Peak DCIV current of a uniform continuum of interface traps

In the direct-current current-voltage (DCIV) measurement, the source and drain of a MOS transistor are tied together and forward biased by V > 0 against the body, while the gate voltage moves the surface potential. Each pair that recombines at the interface draws one carrier through the body contact and the other through source and drain. A recombination rate R per unit area therefore contributes I = qAR to the body current, where q is the elementary charge and A the gated area. Every current below is this interface contribution, under four premises.

(a) The state is steady and uniform over A. The carriers obey Boltzmann statistics at temperature T, with Boltzmann constant k, intrinsic density ni and intrinsic level Ei.

(b) At every gate voltage the electron and hole quasi-Fermi levels at the interface differ by Fn − Fp = qV.

(c) A trap holds zero or one electron and exchanges carriers with the two bands, not with other traps. Its degeneracy factor is absorbed in its level E, and its emission rates keep their equilibrium values under bias.

(d) Electrons and holes share one capture cross-section s and one thermal velocity vth, both independent of E.

Problem 1. Beside "the rate of one level": where does the cosh come from?

Find the steady recombination rate of N traps per unit area at the level u = (E − Ei)/kT. The electron and hole densities at the surface, per unit volume, are ns and ps.

Solution. Let f be the occupied fraction of the traps. Empty traps capture electrons and emit holes, and filled traps do the reverse. The net capture rates of electrons and holes are

Rn = s vth N [ns(1 − f) − n1 f],
Rp = s vth N [ps f − p1(1 − f)],

where the densities n1 and p1 express the emission rates. In equilibrium with Fermi level EF both net rates vanish, and (1 − f)/f = exp[(E − EF)/kT]. Inserting ns = ni exp[(EF − Ei)/kT] and ps = ni²/ns gives

n1 = ni exp(u), p1 = ni exp(−u).

By premise (c) these values also hold under bias. A steady occupancy requires Rn = Rp, so

f = (ns + p1)/(ns + ps + n1 + p1).

Put this back into Rn. The numerator reduces to ns ps − n1 p1. Since n1 p1 = ni² and n1 + p1 = 2ni cosh u,

R = s vth N (ns ps − ni²)/(ns + ps + 2ni cosh u).   (1)

This is the Shockley-Read-Hall rate. Its cosh is the sum of the two emission terms, either of which returns a captured carrier to its band before recombination is completed.

Problem 2. Beside "the peak lies at ns = ps": does that hold for every level?

Define a = exp(qV/2kT). Locate the maximum of (1) as the gate is swept, and find the peak current of Nit traps per unit area at Ei. These are the "midgap" traps of what follows.

Solution. The surface densities are ns = ni exp[(Fn − Ei)/kT] and ps = ni exp[(Ei − Fp)/kT], with Ei taken at the surface. Premise (b) fixes their product at ni²a², so the gate controls one variable,

x = [(Fn + Fp)/2 − Ei]/kT,

in terms of which ns = ni a exp(x) and ps = ni a exp(−x). The trap level moves together with Ei, so u does not change during the sweep. Equation (1) becomes

R = s vth N ni (a² − 1)/[2(a cosh x + cosh u)].   (2)

The numerator is positive and independent of x, and the denominator is smallest at x = 0, whatever u may be. All levels thus peak together, at ns = ps = ni a, and so does any sum over levels.

For traps at Ei, set x = 0 and u = 0. The denominator 2(a + 1) cancels against one factor of a² − 1 = (a − 1)(a + 1), leaving

I0 = q A s vth ni Nit (a − 1)/2.   (3)

Problem 3. Beside "integrating over the levels": how does the arccosh arise?

Let the traps have a constant density Dit per unit area and unit energy. Find the peak current with the levels extended over all u. Problem 4 finds the effect of stopping at the band edges.

Solution. An interval du contains N = Dit kT du traps, which is the origin of the prefactor kT. At x = 0, equation (2) gives

Ipk = q A s vth ni kT Dit (a² − 1) J,

where J is the integral of 1/[2(a + cosh u)] over u from −∞ to ∞.

Because a > 1, we can write a = cosh θ with θ > 0. The denominator then factorises:

cosh θ + cosh u = 2 cosh[(u + θ)/2] cosh[(u − θ)/2].

Take the logarithm of the ratio of the two factors,

G(u) = ln{cosh[(u + θ)/2]/cosh[(u − θ)/2]}.

Its derivative is half the difference of two hyperbolic tangents. With tanh y − tanh z = sinh(y − z)/(cosh y cosh z), this is

dG/du = sinh θ/(cosh θ + cosh u).   (4)

G is odd and tends to θ as u → ∞. Hence J = 2θ/(2 sinh θ) = θ/sinh θ. Now sinh θ = √(a² − 1) and θ = arccosh a, so one factor √(a² − 1) cancels:

Ipk = q A s vth ni kT Dit √(a² − 1) arccosh a.   (5)

Problem 4. Beside "the limits may be taken to infinity": at what cost?

Let the continuum end at the edges of a gap Eg centred on Ei. By what fraction δ does the peak current fall below (5)?

Solution. The limits are now u = ±g, with g = Eg/2kT. By (4), the integral is G(g)/sinh θ in place of θ/sinh θ, so the current is Ipk(1 − δ) with δ = 1 − G(g)/θ. Extracting exp[(g + θ)/2] from the upper cosh in G(g) and exp[(g − θ)/2] from the lower one gives

δ = (1/θ) ln{[1 + exp(θ − g)]/[1 + exp(−θ − g)]}.   (6)

This is positive, so (5) is an upper bound on the current of the finite continuum. To bound δ, drop the denominator inside the logarithm, then use ln(1 + y) < y for y > 0 and exp θ = a + √(a² − 1) < 2a:

δ < (2/θ) exp[−(Eg − qV)/2kT].   (7)

Equation (5) thus describes the finite gap to within this fraction, which is controlled by the margin Eg − qV measured in units of 2kT.

Problem 5. Beside "the traps between the quasi-Fermi levels contribute": how wide is the window?

Find the energy width ΔE for which Nit = Dit ΔE midgap traps give the same peak current as the continuum.

Solution. By (2), at the peak a trap at u contributes, relative to a trap at Ei, the weight

w(u) = (a + 1)/(a + cosh u).

The weight falls to 1/2 at u = ±arccosh(a + 2). The quasi-Fermi levels lie at u = ±ln a, where cosh u = (a + 1/a)/2. For large a the weight there tends to 2/3, so traps beyond these levels still contribute.

The equivalent width is kT times the integral of w, that is, 2kT(a + 1)J. With (cosh θ + 1)/sinh θ = coth(θ/2),

ΔE = 2kT θ coth(θ/2).   (8)

Putting Nit = Dit ΔE into (3) reproduces (5).

As V → 0, θ tends to zero and ΔE → 4kT: the window keeps a thermal width when the quasi-Fermi levels merge. For large a, coth(θ/2) → 1 and θ approaches ln 2a = qV/2kT + ln 2, so

ΔE → qV + 2kT ln 2.   (9)

In this limit the window reaches kT ln 2 beyond each quasi-Fermi level.

The weight w, whose area over E is the window ΔE of (8), is plotted against the trap level for three biases at T = 350 K. As V rises, the rounded peak widens into a plateau on which every trap counts almost as much as one at Ei, while the edges stay a few kT wide. The quasi-Fermi levels, marked for V = 0.5 V, cut that curve at a weight close to 2/3, and the tails beyond them still contribute.

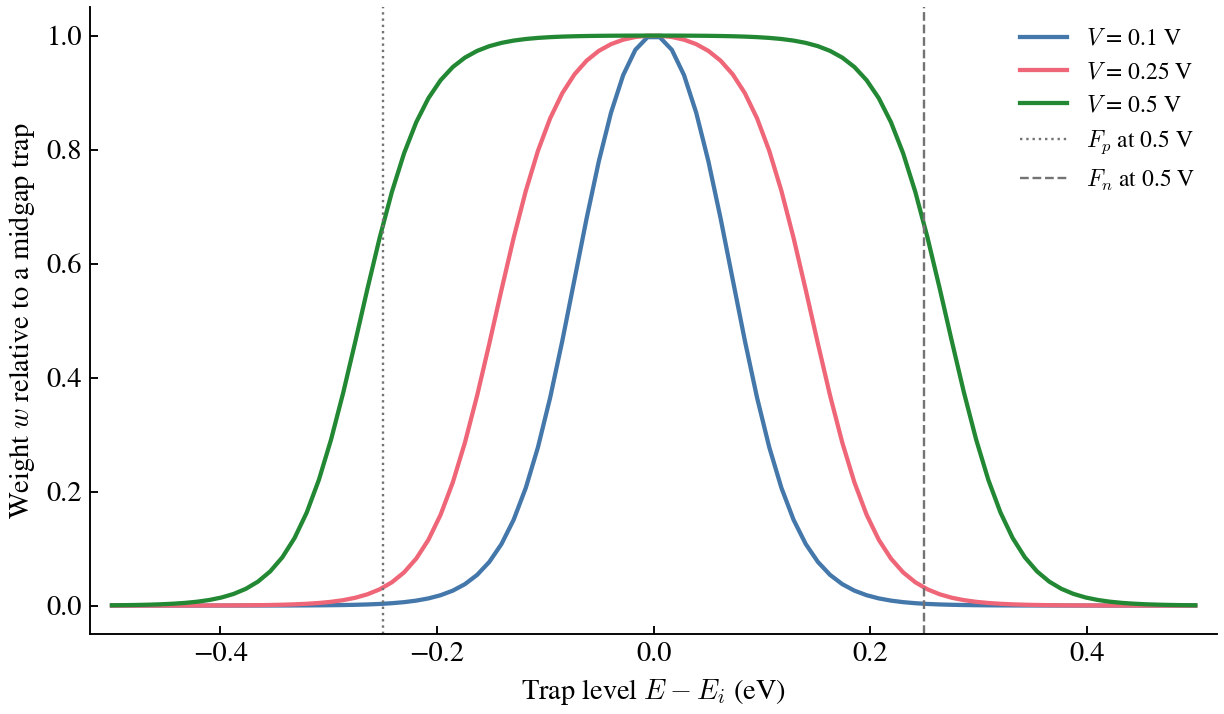

Problem 6. Beside "the peak grows as exp(qV/2kT)": with what slope?

Define the slope factor m by 1/m = (kT/q) d(ln I)/dV, taken for the peak current at fixed T. Compare the midgap level with the continuum.

Solution. Since da/dV = qa/2kT, the definition reads 1/m = (a/2) d(ln I)/da. For (3) this gives

m0 = 2(1 − 1/a).   (10)

For (5), the factor √(a² − 1) contributes a²/[2(a² − 1)] and the factor arccosh a contributes a/[2θ√(a² − 1)]. With a/√(a² − 1) = coth θ,

1/m = (1/2)[coth²θ + (coth θ)/θ].   (11)

For large a, m approaches 2θ/(1 + θ). The distance of m0 from 2 therefore shrinks exponentially with V, whereas that of m shrinks as 2/(1 + θ), inversely with V at large bias. The extra slope of the continuum is the widening of the window (9), which brings in more traps as V rises.

Problem 7. Beside the final formula: a silicon transistor at 0.5 V and 350 K.

Take Eg = 1.12 eV, the compiled value for Si at 300 K (Wing 2021), and assume that it holds unchanged at 350 K. The following are assumed parameters of a model transistor, so the results are the model's:

effective densities of states of both bands, Nc = Nv = 3 × 10¹⁹ cm⁻³;
cross-section s = 10⁻¹⁶ cm²;
thermal velocity vth = 10⁷ cm/s;
gated area A = 10⁻⁶ cm²;
trap density Dit = 10¹⁰ cm⁻² eV⁻¹.

Find the peak current, its window and its slope factor. Compare it with the current obtained if all the traps in the gap lay at Ei. Finally, convert a made-up peak reading of 2 nA into a trap density.

Solution. The thermal energy is kT = 30.2 meV, so a = 3980 and θ = 8.98. Equal densities of states put Ei at the centre of the gap, as Problem 4 requires, and give

ni = Nc exp(−Eg/2kT) = 2.59 × 10¹¹ cm⁻³.

At the peak, ns = ps = ni a = 1.03 × 10¹⁵ cm⁻³. This is a fraction 3.4 × 10⁻⁵ of the effective density of states, consistent with the Boltzmann statistics of premise (a).

In (5), the prefactor q A s vth ni kT Dit is 1.25 × 10⁻⁵ nA and the bias factor √(a² − 1) arccosh a is 3.57 × 10⁴. Their product is

Ipk = 0.448 nA.

By (6), ending the continuum at the band edges lowers this by the fraction δ = 7.7 × 10⁻⁶.

The weight of a trap falls to 1/2 at 0.271 eV on either side of Ei. The window (8) is ΔE = 0.5419 eV, and its limiting form (9) gives 0.5418 eV. The continuum thus acts like Dit ΔE = 5.42 × 10⁹ midgap traps per cm². Its slope factor (11) is m = 1.800, against m0 = 1.999 from (10).

The whole gap holds Dit Eg = 1.12 × 10¹⁰ traps per cm². Placed at Ei, they would give I0 = 0.925 nA by (3). The continuum delivers the fraction ΔE/Eg = 0.484 of that current.

Equation (5) is linear in Dit, so the reading of 2 nA corresponds to

Dit = 4.47 × 10¹⁰ cm⁻² eV⁻¹.

Using (3) with Nit = Dit qV instead would give 4.84 × 10¹⁰ cm⁻² eV⁻¹, too high by ΔE/qV − 1 = 8.4 %. Since s and Dit enter (5) through their product, the reading fixes s Dit, and doubling the assumed cross-section halves the inferred trap density.